# Signed-particle growth in a sinusoidal potential

## Result

An electron of constant mass $m$ moves in one dimension in the potential energy $V(x)=V_0\cos(qx)$, with real $V_0$ and $q>0$. Its Wigner function is sampled by numerical particles that carry a sign $+1$ or $-1$. Between creation events each particle drifts at constant momentum.

- A particle at position $x$ creates pairs at the rate
$$\gamma(x)=\frac{|V_0\sin(qx)|}{\hbar}.$$
- The two members of a pair have opposite signs. They start at the position of the parent, with momenta shifted by $+\hbar q/2$ and $-\hbar q/2$. The parent survives.
- Without annihilation, the expected number of particles, counted regardless of sign, obeys
$$\langle N(t)\rangle\le N_0\,e^{\Lambda t},\qquad \Lambda=\frac{2|V_0|}{\hbar}.$$

## Question

A model Si/SiGe superlattice has a weak conduction-band modulation with an assumed amplitude $V_0=$ 5 meV, an assumed period $L=2\pi/q=$ 40 nm and an assumed mass of 0.9 free-electron masses. A signed-particle run lasts $t=$ 0.2 ps. All $N_0$ initial particles have positive sign and start at rest at $x=L/4$, where the potential is steepest. There is no annihilation.

How does the particle number respond if one of the following is changed and the rest is kept?

1. The amplitude is doubled.
2. The sign of $V_0$ is reversed.
3. The period is halved.
4. The particles start at rest on the crest $x=0$.
5. One annihilation step is inserted at half time. For this change the limit $m\to\infty$ is taken both with and without the step, so that positions stay fixed.

## Prediction by reasoning

**Amplitude.** The creation rate is proportional to $|V_0|$, and the bound contains this rate in its exponent. Doubling the amplitude therefore squares the growth factor $e^{\Lambda t}$. The time for which a given particle budget is guaranteed is halved.

**Sign.** The rate contains the modulus of $V_0$, so the bound stays as it is. The members of each pair exchange their signs, which reverses the mean force.

**Period.** The bound does not contain $q$, so it stays as it is. The momentum offset doubles. Daughters leave the steepest point faster and reach places with a lower creation rate sooner, so they have fewer daughters of their own.

**Starting point.** On the crest the force and the creation rate vanish. A particle at rest stays there and creates nothing, so the number remains $N_0$.

**Annihilation.** Particles of opposite sign at the same position and momentum cancel. Fewer parents enter the second half of the run, so the final number falls.

## Proof

### The Wigner operator

The convention for the Wigner function is
$$f(x,p,t)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}ds\;e^{-ips/\hbar}\,\rho\!\left(x+\tfrac s2,\,x-\tfrac s2,\,t\right).$$
The density matrix obeys $i\hbar\,\partial_t\rho=[H,\rho]$ with $H=\hat p^2/2m+V$. In the variables $x$ and $s$ the kinetic part of $\partial_t\rho$ is $(i\hbar/m)\,\partial_x\partial_s\rho$. Under the transform $\partial_s$ becomes $ip/\hbar$, which gives $-(p/m)\,\partial_x f$.

The potential part of $\partial_t\rho$ is $(1/i\hbar)\,[V(x+s/2)-V(x-s/2)]\,\rho$. For the cosine,
$$V\!\left(x+\tfrac s2\right)-V\!\left(x-\tfrac s2\right)=-2V_0\sin(qx)\sin\!\left(\tfrac{qs}{2}\right).$$
The last sine is a difference of two exponentials, $\sin(qs/2)=(e^{iqs/2}-e^{-iqs/2})/2i$. Multiplication of $\rho$ by $e^{\pm iqs/2}$ replaces $f(x,p)$ by $f(x,p\mp\hbar q/2)$. Hence
$$\frac{\partial f}{\partial t}+\frac pm\frac{\partial f}{\partial x}=\frac{V_0\sin(qx)}{\hbar}\left[f\!\left(x,p-\tfrac{\hbar q}{2}\right)-f\!\left(x,p+\tfrac{\hbar q}{2}\right)\right].$$

### Pairs

A particle of sign $\sigma$ and momentum $p'$ contributes $\sigma\,\delta(p-p')$ to the momentum dependence of $f$. Inserted on the right-hand side, it produces
$$\sigma\,\frac{V_0\sin(qx)}{\hbar}\left[\delta\!\left(p-p'-\tfrac{\hbar q}{2}\right)-\delta\!\left(p-p'+\tfrac{\hbar q}{2}\right)\right].$$
This source is reproduced on average by creating a pair with probability $\gamma(x)\,dt$ in each interval $dt$. The member at $p'+\hbar q/2$ has the sign of $\sigma V_0\sin(qx)$, and the member at $p'-\hbar q/2$ has the opposite sign. The equation has no loss term, so the parent is kept.

The signs in a pair add to zero, so the signed number is conserved. For a positive parent, the signed momentum grows at the mean rate
$$\frac{V_0\sin(qx)}{\hbar}\left(\frac{\hbar q}{2}+\frac{\hbar q}{2}\right)=qV_0\sin(qx)=-\frac{dV}{dx}.$$
The pairs thus carry the classical force, with its correct sign.

### The bound

Each event adds two particles. With $x_i$ the position of particle $i$,
$$\frac{d\langle N\rangle}{dt}=2\left\langle\sum_{i=1}^{N}\gamma(x_i)\right\rangle\le\Lambda\langle N\rangle,$$
because $|\sin(qx_i)|\le1$. The product $e^{-\Lambda t}\langle N\rangle$ therefore cannot increase, and its initial value is $N_0$. This proves the bound. Equality holds if all particles remain where $|\sin(qx)|=1$, as they do for the stated start in the limit $m\to\infty$.

## Calculation of the responses

### Amplitude

The original run has $\Lambda t=$ 3.04 and the growth factor $e^{\Lambda t}=$ 20.9. Doubling $V_0$ raises the factor in the bound to 436, the square of the original one.

A budget of $M=$ 100 particles per initial particle is guaranteed on average up to
$$t_M=\frac{\hbar\ln M}{2|V_0|}.$$
This time falls from 0.303 ps to 0.152 ps.

### Sign

Replacing $V_0$ by $-V_0$ leaves $\gamma(x)$ unchanged at every position. The momentum offsets and the drift are also unchanged, so the whole unsigned particle process has the same statistics. The change in $\langle N\rangle$ is zero, for the actual expected number as well as for the bound.

### Period

The offset, expressed as a wave number, is $q/2$. It rises from 0.0785 nm$^{-1}$ to 0.157 nm$^{-1}$.

An initial particle stays at rest at $x=L/4$ and creates daughters at the total rate $2\gamma_0=\Lambda$, with $\gamma_0=|V_0|/\hbar$. The expected number of these first-generation particles is $\Lambda t$, whatever the period.

A daughter has momentum $\pm\hbar q/2$. Its phase $qx$ therefore changes at the rate $\pm\Omega$, with
$$\Omega=\frac{\hbar q^2}{2m}.$$
If it was created at time $t_1$, its own pair rate at time $t_2$ is $\gamma_0\cos[\Omega(t_2-t_1)]$, provided $\Omega t\le\pi/2$. The expected number of second-generation particles per initial particle is
$$G_2=\Lambda^2\int_0^t dt_1\int_{t_1}^{t}dt_2\,\cos[\Omega(t_2-t_1)]=\Lambda^2\,\frac{1-\cos(\Omega t)}{\Omega^2}.$$

Halving $L$ doubles $q$ and quadruples $\Omega$. The product $\Omega t$ rises from 0.317 to 1.27, which stays below $\pi/2$. On this interval the cosine decreases as its argument grows, so $G_2$ must fall. It goes from 4.58 to 4.03, a reduction of 12 percent. The sign of the response agrees with the reasoning, while the bound keeps its value.

### Starting point

At $x=0$ the rate is $\gamma(0)=0$, and $p=0$ keeps the particle there. No first event occurs, so $N(t)=N_0$ for every run time. The bound still permits the factor 20.9, since it does not use the starting position.

### Annihilation

In the limit $m\to\infty$ all particles stay at the steepest point, and their momenta are $j\hbar q/2$ with integer $j$. Let $w_j$ be the expected signed number per initial particle at offset $j$. For $V_0>0$,
$$\frac{dw_j}{dt}=\gamma_0\,(w_{j-1}-w_{j+1}),\qquad w_j(0)=\delta_{j0}.$$
The Bessel recurrence $2J_j'=J_{j-1}-J_{j+1}$ gives the solution $w_j(t)=J_j(\Lambda t)$.

The expected unsigned numbers $u_j$ obey the same equation with a plus sign between the two terms. Their solution is $u_j(t)=I_j(\Lambda t)$, and their sum is $e^{\Lambda t}$.

Annihilation removes pairs of opposite sign at equal $j$ until one sign is left there. For $N_0\to\infty$, the law of large numbers gives the number left per initial particle after a step at time $t/2$:
$$R=\sum_{j=-\infty}^{\infty}\left|J_j\!\left(\frac{\Lambda t}{2}\right)\right|.$$
The survivors are still at the steepest point, so their number grows by $e^{\Lambda t/2}$ during the second half. The final number per initial particle changes as
$$e^{\Lambda t}\;\longrightarrow\;R\,e^{\Lambda t/2}.$$

Just before the step there are 4.57 particles per initial particle, and $R=$ 2.25 remain after it. The final number falls from 20.9 to 10.3.

The gap between the two curves widens as the run gets longer, so a single annihilation step removes a growing fraction of the final particles. Plotted is the final number per initial particle against the run time $t$, without annihilation and with one step at $t/2$, for $V_0=$ 5 meV and $m\to\infty$, with all particles starting at the steepest point.

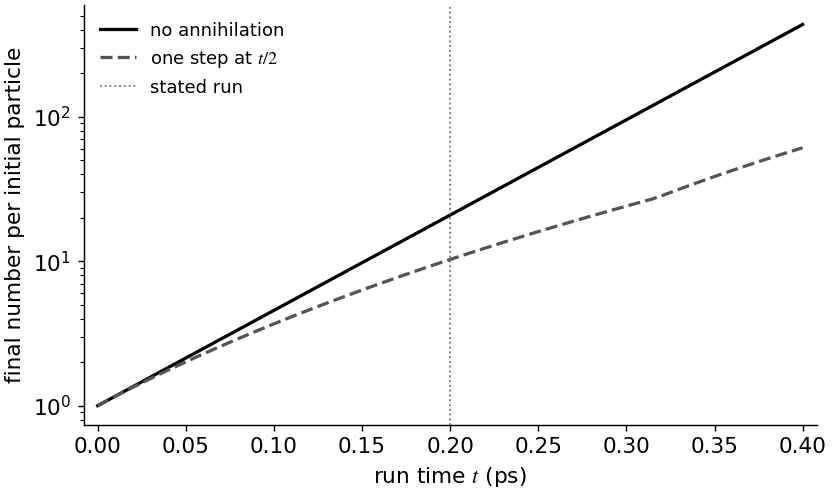

## Summary of the responses

| Change | Quantity per initial particle | Before | After |
|---|---|---:|---:|
| Amplitude doubled | bound on the number | 20.9 | 436 |
| Sign of $V_0$ reversed | bound on the number | 20.9 | 20.9 |
| Period halved | bound on the number | 20.9 | 20.9 |
| Period halved | second-generation particles | 4.58 | 4.03 |
| Start moved to the crest | bound before, actual number after | 20.9 | 1 |
| Annihilation at half time, $m\to\infty$ | final number | 20.9 | 10.3 |

